\section*{Wet and dry oxidation rate constants: what the steady-flux assumption costs}

The linear-parabolic law for planar oxidation of silicon treats the oxidant flux as equal at every depth in the oxide. The ratio of wet to dry rate constants rests on this assumption. Dropping it adds a storage term to the growth law, and that term shifts the diffusivity extracted from a parabolic rate constant by one sixth of the rate constant itself.

\subsection*{The result and its premises}

Let $x$ run from the gas-side surface of the oxide ($x=0$) to the silicon interface ($x=X(t)$), in a frame fixed to the oxide. The oxide moves as a rigid body, and new oxide forms at $x=X$. The dissolved oxidant has concentration $C(x,t)$ and constant diffusivity $D$. Transfer from the gas is fast, so $C(0,t)=C^*$, the equilibrium solubility. The interface reaction consumes a flux $k_sC_i$, with $C_i=C(X,t)$. Growth starts at $X(0)=0$.

Let $N_1$ be the number of oxidant molecules built into unit volume of oxide, and $N_{ox}$ the number of SiO$_2$ units in that volume. The reactions Si + O$_2$ $\to$ SiO$_2$ and Si + 2H$_2$O $\to$ SiO$_2$ + 2H$_2$ give $N_1=N_{ox}$ for O$_2$ and $N_1=2N_{ox}$ for H$_2$O. In both cases
\begin{equation}
N_1\frac{dX}{dt}=k_sC_i .
\label{eq:growth}
\end{equation}

The assumption enters at the next step. If the flux is uniform, the diffusion flux equals the reaction flux:
\begin{equation}
\frac{D(C^*-C_i)}{X}=k_sC_i .
\label{eq:steady}
\end{equation}
Eliminating $C_i$ and integrating gives
\begin{equation}
X^2+AX=Bt,\qquad B=\frac{2DC^*}{N_1},\qquad A=\frac{2D}{k_s},\qquad \frac{B}{A}=\frac{k_sC^*}{N_1}.
\label{eq:dg}
\end{equation}
Dividing the wet constant by the dry one yields
\begin{equation}
\frac{B_{wet}}{B_{dry}}=\frac{D_{H_2O}}{D_{O_2}}\,\frac{C^*_{H_2O}}{C^*_{O_2}}\,\frac{N_{1,O_2}}{N_{1,H_2O}} .
\label{eq:ratio}
\end{equation}
The ratio of the linear constants $B/A$ has the same form, with $k_s$ in place of $D$.

\subsection*{Growth with storage included}

A thickening oxide must also be filled with dissolved oxidant, so more enters at the surface than reacts at the interface. The concentration then obeys
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad
-D\left.\frac{\partial C}{\partial x}\right|_{X}=(N_1+C_i)\frac{dX}{dt}.
\label{eq:full}
\end{equation}
The term with $C_i$ in the second relation supplies the oxidant dissolved in the newly formed layer.

Multiply the diffusion equation by $x$ and integrate by parts over the oxide:
\begin{equation}
\int_0^X x\frac{\partial C}{\partial t}\,dx
=D(C^*-C_i)-X(N_1+C_i)\frac{dX}{dt}.
\end{equation}
Because the upper limit moves, the time derivative of $\int_0^X xC\,dx$ exceeds the left side by $XC_i\,dX/dt$. This cancels the $C_i$ part of the last term, so
\begin{equation}
\frac{d}{dt}\int_0^X xC\,dx=D(C^*-C_i)-N_1X\frac{dX}{dt}.
\end{equation}
Replace $C_i$ by $(N_1/k_s)\,dX/dt$ from \eqref{eq:growth}, integrate from $t=0$, and multiply by $2/N_1$:
\begin{equation}
X^2+AX+\frac{2}{N_1}\int_0^X xC\,dx=Bt .
\label{eq:exact}
\end{equation}
No steady-flux assumption has been used here. The integral is the whole difference from \eqref{eq:dg}.

\subsection*{The first correction}

The small parameter is
\begin{equation}
\varepsilon=\frac{C^*}{N_1}=\frac{B}{2D}.
\end{equation}
It compares the oxidant dissolved at the surface with the oxidant bound in the same volume of oxide. The interface speed is proportional to $\varepsilon$, so the curvature of the profile is of first order in $\varepsilon$. The integral in \eqref{eq:exact} already carries a factor $\varepsilon$, and a straight profile therefore suffices at first order:
\begin{equation}
\int_0^X xC\,dx\simeq\frac{X^2}{6}(C^*+2C_i),\qquad
C_i\simeq\frac{C^*}{1+2X/A}.
\end{equation}
The corrected growth law is
\begin{equation}
X^2\left[1+\frac{\varepsilon}{3}+\frac{2\varepsilon}{3(1+2X/A)}\right]+AX=Bt .
\label{eq:corrected}
\end{equation}

For $X\ll A$ the term $AX$ dominates, and the initial rate remains $B/A$. For $X\gg A$, expanding the last term in the bracket gives
\begin{equation}
\left(1+\frac{\varepsilon}{3}\right)(X^2+AX)-\frac{\varepsilon A^2}{6}\simeq Bt .
\end{equation}
A fit of $X^2+AX$ against time for thick films thus returns the same $A$ but a smaller parabolic constant:
\begin{equation}
B_{fit}\simeq B\left(1-\frac{\varepsilon}{3}\right).
\label{eq:bfit}
\end{equation}
The constant offset appears as a shift in time.

The limit of a fast reaction provides a separate check. With $C_i=0$ and $X=2\lambda\sqrt{Dt}$, the error-function solution of \eqref{eq:full} requires
\begin{equation}
\varepsilon=\sqrt{\pi}\,\lambda e^{\lambda^2}\operatorname{erf}\lambda
=2\lambda^2+\frac{4}{3}\lambda^4+\dots
\end{equation}
Inverting the series gives $X^2/t=4\lambda^2D\simeq2D\varepsilon(1-\varepsilon/3)$, in agreement with \eqref{eq:bfit}.

The first-order factor $1-\varepsilon/3$ and the steady-flux value of 1 are compared with the full error-function solution for $B_{fit}/B$, plotted against $\varepsilon$ in the fast-reaction limit $C_i=0$. The first-order line follows the full curve at small $\varepsilon$ and then drops below it, so it overstates the reduction when storage is large. At $\varepsilon=1$ the full ratio is 0.77, against 0.67 at first order.

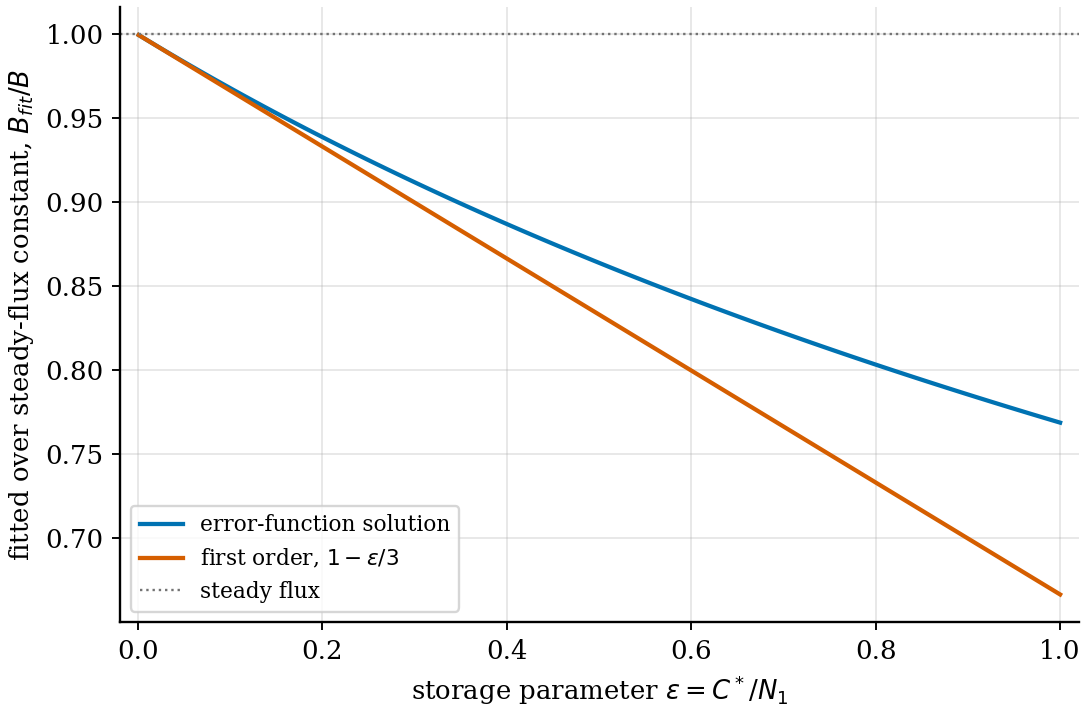

\subsection*{Effect on the extracted diffusivity}

Solving \eqref{eq:bfit} for $D$ to first order gives
\begin{equation}
D\simeq\frac{B_{fit}N_1}{2C^*}\left(1+\frac{\varepsilon}{3}\right)
=\frac{B_{fit}N_1}{2C^*}+\frac{B_{fit}}{6}.
\label{eq:d}
\end{equation}
The added diffusivity is $B_{fit}/6$. Neither the solubility nor $N_1$ is needed to find it.

Take dry oxidation at 1000 $^\circ$C with $B_{fit}=$ 0.0117 $\mu$m$^2$/h from thick films. The model oxide has an assumed $N_{ox}$ of 2.2 × 10²² cm$^{-3}$ and an assumed O$_2$ solubility of 5 × 10¹⁶ cm$^{-3}$. For the wet comparison, assume an H$_2$O solubility of 3 × 10¹⁹ cm$^{-3}$ and a fitted $B$ of 0.3 $\mu$m$^2$/h. Equation \eqref{eq:d} then gives:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & O$_2$ & H$_2$O \\
\hline
$\varepsilon$ & 2.27 × 10⁻⁶ & 6.82 × 10⁻⁴ \\
$B_{fit}N_1/(2C^*)$ ($\mu$m$^2$/h) & 2570 & 220 \\
Added $B_{fit}/6$ ($\mu$m$^2$/h) & 0.00195 & 0.0500 \\
Relative correction $\varepsilon/3$ & 7.58 × 10⁻⁷ & 2.27 × 10⁻⁴ \\
\hline
\end{tabular}
\end{center}

The O$_2$ diffusivity of the model is 7.15 × 10⁻⁹ cm$^2$/s, and storage raises it by a fraction of 7.58 × 10⁻⁷. For comparison, rounding $B$ to its last printed digit leaves an uncertainty of up to 0.43 percent. The storage correction lies below that, so the steady-flux formula is sufficient for this extraction.

\subsection*{Effect on the wet-to-dry ratio}

In the model, the diffusivity factor in \eqref{eq:ratio} is 0.0855, the solubility factor is 600, and the stoichiometric factor is 1/2. Their product is 25.6. The wet parabolic constant is larger because the higher solubility outweighs both the smaller diffusivity and the larger number of molecules needed.

The same solubility makes storage matter more in the wet case. With true diffusivities on the right of \eqref{eq:ratio}, the ratio of fitted constants is that right side multiplied by
\begin{equation}
1-\frac{\varepsilon_{H_2O}-\varepsilon_{O_2}}{3}.
\end{equation}
The reduction is a fraction of 2.27 × 10⁻⁴ in the model. If both diffusivities were instead extracted with $D=B_{fit}N_1/(2C^*)$, inserting them in \eqref{eq:ratio} would return the fitted ratio by construction. That agreement cannot test the steady-flux assumption.